Student: At the root of a thermal groove on copper, one grain boundary meets two free surfaces. Why should three energies fix the angles there, if the groove as a whole is not in equilibrium?

Lecturer: Because equilibrium is assumed for the root alone. Here are the premises.

(1) Three regions, grain A, grain B and a fluid such as the vapour, meet pairwise in three smooth interfaces. These end on one straight junction line. Nothing varies along the line, so I work in the plane perpendicular to it and count energies per unit length of line.

(2) Temperature and lattice orientations are fixed. Interface i has a positive excess free energy γᵢ per area, counted at the chemical potentials that hold at the junction. It depends on the inclination φᵢ of the interface, with a continuous derivative γᵢ′ = dγᵢ/dφᵢ near the inclination in question.

(3) The line has no energy of its own that changes when it moves, and elastic strain is left out.

(4) No small displacement of the junction region lowers the free energy to first order.

Student: And the directions?

Lecturer: The unit vector tᵢ points from the junction into interface i. The angle φᵢ is measured counterclockwise from a fixed x axis. Then

tᵢ = (cos φᵢ, sin φᵢ)
nᵢ = dtᵢ/dφᵢ = (−sin φᵢ, cos φᵢ)

So nᵢ is tᵢ turned counterclockwise by a right angle.

1. Moving the junction

Student: If I move the junction by a small vector δ, each interface gets longer or shorter. That gives me γᵢtᵢ. Where would anything else come from?

Lecturer: From the turning. Take a straight interface of length L whose far end stays put. The vector from the junction to the far end changes by −δ. Its component along t changes the length, and its component along n changes the angle:

change of L = −t·δ
change of φ = −(n·δ)/L

The energy is Lγ(φ), so its first-order change is

γ × (−t·δ) + Lγ′ × (−n·δ/L) = −(γt + γ′n)·δ

Student: The turning angle shrinks as L grows. Surely a long interface hardly notices?

Lecturer: Its angle changes less, but more area takes part. The factor 1/L from the angle cancels the factor L from the area, so the torque term γ′n does not depend on L.

Student: Groove flanks can be curved. You used a straight line.

Lecturer: Then let the displacement fade out. Let s be the arc length from the junction. Displace the point at s by (1 − s/r)δ for s < r, and leave everything beyond r alone. Neighbouring points separated by ds are displaced differently, by −δ ds/r. The line element t ds therefore changes by −δ ds/r. Its length changes by −(t·δ) ds/r and its angle by −(n·δ)/r. The energy change of the element is

−(γt + γ′n)·δ ds/r

Summed from s = 0 to s = r, this is minus the average of (γt + γ′n)·δ over the segment. The integrand is continuous, so the average tends to its value at the junction when r goes to zero. Curvature drops out.

Student: But the moving interfaces also turn crystal into vapour, or grain A into grain B. That costs bulk free energy.

Lecturer: To first order in δ, each interface sweeps an area of at most

∫₀ʳ (1 − s/r)|δ| ds = r|δ|/2

The bulk free energy per volume, counted at the junction's chemical potentials, differs between the regions by a finite amount. The bulk term is that difference times the swept area, so it vanishes relative to |δ| as r goes to zero. The interface terms keep their size. That is why the root can be balanced while the rest of the profile is not.

Student: So the total is a sum of three terms dotted into δ. Why must the sum vanish, and not just its component in some direction?

Lecturer: Call the sum F = Σᵢ(γᵢtᵢ + γᵢ′nᵢ). The energy change is −F·δ plus a part that is as small as we like compared with |δ|. If F were not zero, I could choose δ along F, and the energy would fall. Premise (4) forbids this, so

Σᵢ (γᵢtᵢ + γᵢ′nᵢ) = 0

This is Herring's balance. Both components in the plane must vanish, so it contains two scalar equations.

Student: I object to the word tension. A solid surface can be stretched, and the work for that is surface stress, not γ.

Lecturer: The displacement here stretches nothing. Atoms are added at some places and removed at others, with the lattices unstrained. New area is made at fixed strain, and its cost per area is γ. Surface stress would enter through work done by straining, which premise (3) leaves out.

2. No torques: the sine law

Student: Suppose all γᵢ are independent of inclination. What remains?

Lecturer: The torques vanish and the balance is

γ₁t₁ + γ₂t₂ + γ₃t₃ = 0

Number the interfaces counterclockwise. Let ψ₁ be the dihedral angle opposite interface 1, the one between interfaces 2 and 3, and name the others in the same way. The three angles add up to 2π.

Student: Could one of them exceed π?

Lecturer: No. If one were larger than π, all three vectors would lie strictly on one side of some line through the junction. A sum with positive weights would then have a nonzero component perpendicular to that line. If one angle equals π, two vectors lie along a line and the third must have no component across it, so the interfaces coincide in direction. I exclude that degenerate case, and each angle lies between 0 and π.

Now project the balance on n₁. The vector t₂ is reached from t₁ by a counterclockwise turn ψ₃, and t₃ by a clockwise turn ψ₂. Hence

t₁·n₁ = 0
t₂·n₁ = sin ψ₃
t₃·n₁ = −sin ψ₂

and so γ₂ sin ψ₃ = γ₃ sin ψ₂. Projection on n₂ gives γ₃ sin ψ₁ = γ₁ sin ψ₃ by the same steps. All sines are positive, so we may divide:

γ₁/sin ψ₁ = γ₂/sin ψ₂ = γ₃/sin ψ₃

3. The groove angle

Student: For the groove, two of the interfaces are surfaces. Do I need all three sines?

Lecturer: There is a shorter way. Let both surfaces have the same energy γ, let the boundary have γ_gb, and let ψ be the angle between the surfaces, measured through the vapour. Move the boundary term to the other side:

γ_gb t_gb = −γ(t_A + t_B)

Take the squared length of each side, with t_A·t_B = cos ψ:

γ_gb² = γ²(2 + 2 cos ψ) = 4γ² cos²(ψ/2)

Since 0 < ψ < π, the cosine of ψ/2 is positive. The positive root is

γ_gb = 2γ cos(ψ/2)

Student: You threw away the torques to get that. What if the surface energy changes as the flanks tilt?

Lecturer: Then restore them in a symmetric case. Let the plane of the boundary be a mirror plane of the bicrystal, perpendicular to the original flat surface. Put the y axis along that plane, pointing into the vapour. Each flank rises from the root at an angle θ to the horizontal, so

ψ = π − 2θ

Write the energy of either flank as g(θ), and g′ = dg/dθ. For the right flank, φ = θ, and its contribution to the y component is

g sin θ + g′ cos θ

Student: On the left flank φ is π − θ. Doesn't the torque there change sign and cancel?

Lecturer: Two signs change. The derivative with respect to φ is −g′, because φ decreases when θ increases. The y component of n is cos(π − θ) = −cos θ. Their product is again g′ cos θ. The horizontal contributions of the two flanks are opposite and cancel.

The boundary points along −y. By the mirror symmetry, tilting it left or right costs the same, so its energy is even in the tilt and its derivative is zero. It contributes −γ_gb to the y component. Therefore

γ_gb = 2(g sin θ + g′ cos θ)

or, with θ = π/2 − ψ/2,

γ_gb = 2[g cos(ψ/2) + g′ sin(ψ/2)]

With g′ = 0 and g = γ, the earlier formula returns.

4. When the fluid enters the boundary

Student: The cosine cannot exceed 1. What happens if γ_gb is larger than 2γ? Does the formula simply fail?

Lecturer: The balance has no solution with an open angle. To see what the energy does instead, drop the torques again. Add the premise that crystal and fluid coexist, so that converting one into the other costs no bulk free energy. Hold each flank at a point at horizontal distance x from the boundary and at the original surface level. Let the root lie at depth d. The two flanks are straight, and a length d of boundary has disappeared:

E(d) = 2γ√(x² + d²) − γ_gb d
dE/dd = 2γ sin θ − γ_gb, with sin θ = d/√(x² + d²)

For every finite d, sin θ is less than 1. If γ_gb ≥ 2γ, the derivative is negative at every depth, and the energy falls as the root goes deeper.

Student: And below that limit?

Lecturer: The derivative is negative at d = 0 and increases with d. It passes through zero once, at sin θ = γ_gb/(2γ). This is a minimum, and since sin θ = cos(ψ/2), it reproduces the groove angle.

The same limit follows for a whole grain face. Replace an area A of boundary by a fluid film thick enough that its two surfaces do not interact. The energy changes by (2γ − γ_gb)A. This is negative for γ_gb > 2γ and zero at equality. So the face is wetted when

γ_gb ≥ 2γ

5. When the fluid runs along a grain edge

Student: Now take the line where three grains meet. Does the fluid need the same condition to run along it?

Lecturer: A weaker one suffices. Keep the premises of the last step and let the three boundaries have equal energies γ_gb. Squaring their balance as before gives γ_gb² = 2γ_gb²(1 + cos α) for the angle α between any two of them. Hence cos α = −1/2 and α = 2π/3.

Open a fluid channel along the edge. Its cross-section has three corners, one on each boundary, at distances r₁, r₂ and r₃ from the former edge. The boundaries outside the channel stay where they were.

Student: Why not allow curved channel walls? You seem to be choosing a convenient triangle.

Lecturer: I allow them. A wall between two corners is at least as long as the straight chord. By the law of cosines with angle 2π/3, the chord between corners 1 and 2 has the squared length

r₁² + r₂² + r₁r₂ = (3/4)(r₁ + r₂)² + (1/4)(r₁ − r₂)²

So the chord is at least (√3/2)(r₁ + r₂). Each distance occurs in two of the three chords, which makes the total wall length at least √3(r₁ + r₂ + r₃). The channel removes a length r₁ + r₂ + r₃ of boundary. Its energy per length of edge obeys

ΔE ≥ (√3γ − γ_gb)(r₁ + r₂ + r₃)

The equality holds for straight walls and r₁ = r₂ = r₃.

Student: So the sign of the bracket decides in both directions?

Lecturer: Yes. If γ_gb < √3γ, every such channel costs energy. If γ_gb > √3γ, the equilateral channel lowers the energy, and more so as it widens. For γ_gb < 2γ we can put in the dihedral angle. The edge is penetrated when

2 cos(ψ/2) > √3

The cosine of ψ/2 decreases as ψ grows from 0 to π, so this means ψ < π/3, or ψ < 60°. At the limiting angle itself, the equilateral channel costs nothing.

Student: Then a boundary can keep its faces dry while its edges are open?

Lecturer: Under these premises, that is the range √3γ < γ_gb < 2γ. The angle ψ is then open, but smaller than π/3.

The dihedral angle falls ever more steeply as γ_gb/γ grows: it passes π/3 at the ratio √3, where the edges open, and closes only at 2, where the faces are wetted as well. The curve is the torque-free balance γ_gb = 2γ cos(ψ/2), with the same energy γ for both surfaces. The range of open edges and dry faces is the short, steep piece at its right end.

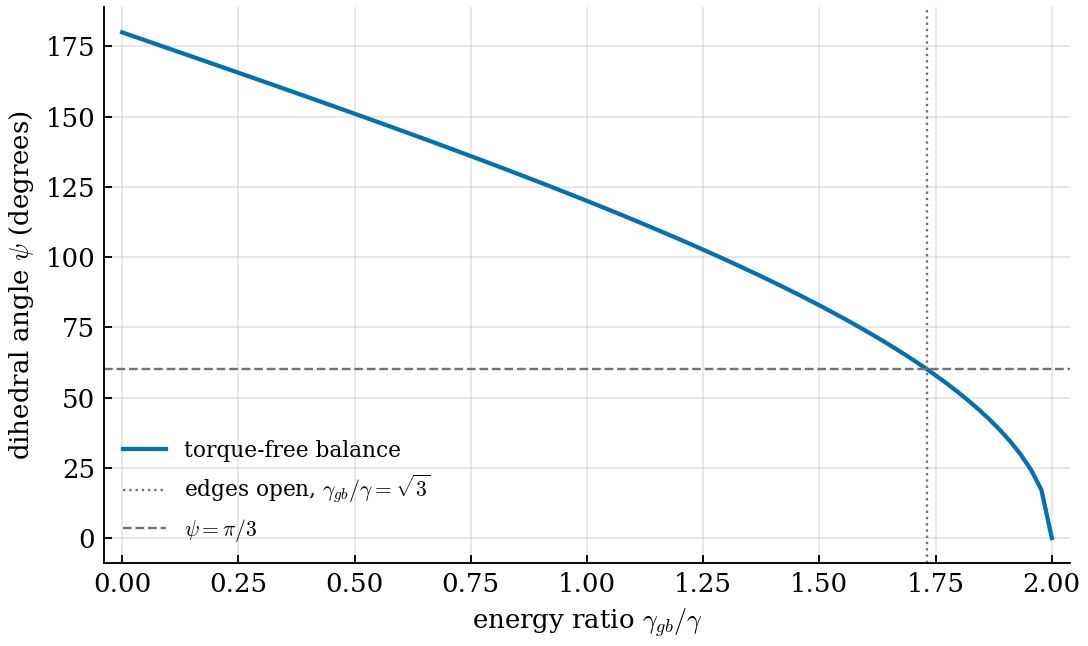

6. A groove on a model copper film

Student: Give me a groove, then. What do I read off, and what do I get?

Lecturer: Take a model copper film with a symmetric groove. A made-up profile reading gives the slope m = tan θ = 0.18 for both flanks at the root. The surface energy at that inclination is assumed to be g = 1.7 J/m². First ignore torques. The angles are

θ = arctan m = 10.2°
ψ = π − 2θ = 159.6°

and the boundary energy is

γ_gb = 2g cos(ψ/2) = 0.602 J/m²

Student: The profile gives only the angle. The energy scale came from your assumption.

Lecturer: Right. Without torques, the reading fixes the ratio γ_gb/g = 0.354, and the assumed g turns it into an energy. This ratio is below √3. If three such boundaries of equal energy met at an edge, the torque-free criterion would leave that edge dry.

Student: And if the surface energy is not the same at every tilt?

Lecturer: Let g rise with tilt at an assumed rate g′ = 0.05 J/m² per radian at the root, and keep the same profile. Then

γ_gb = 2[g cos(ψ/2) + g′ sin(ψ/2)] = 0.701 J/m²

Student: But g′ is only 2.9 percent of g. Why does the answer move by more than that?

Lecturer: Divide the torque term by the other term:

g′ sin(ψ/2) / [g cos(ψ/2)] = (g′/g) tan(ψ/2) = (g′/g)/m

The ratio g′/g is divided by the slope, and a shallow groove has a small slope. Here the torque raises the inferred boundary energy by 16.3 percent. The positive sign means that steepening the flanks raises their energy per area, so a stronger boundary pull is needed to hold the same angle. For this model film, the profile and g alone do not determine γ_gb; g′ is needed as well.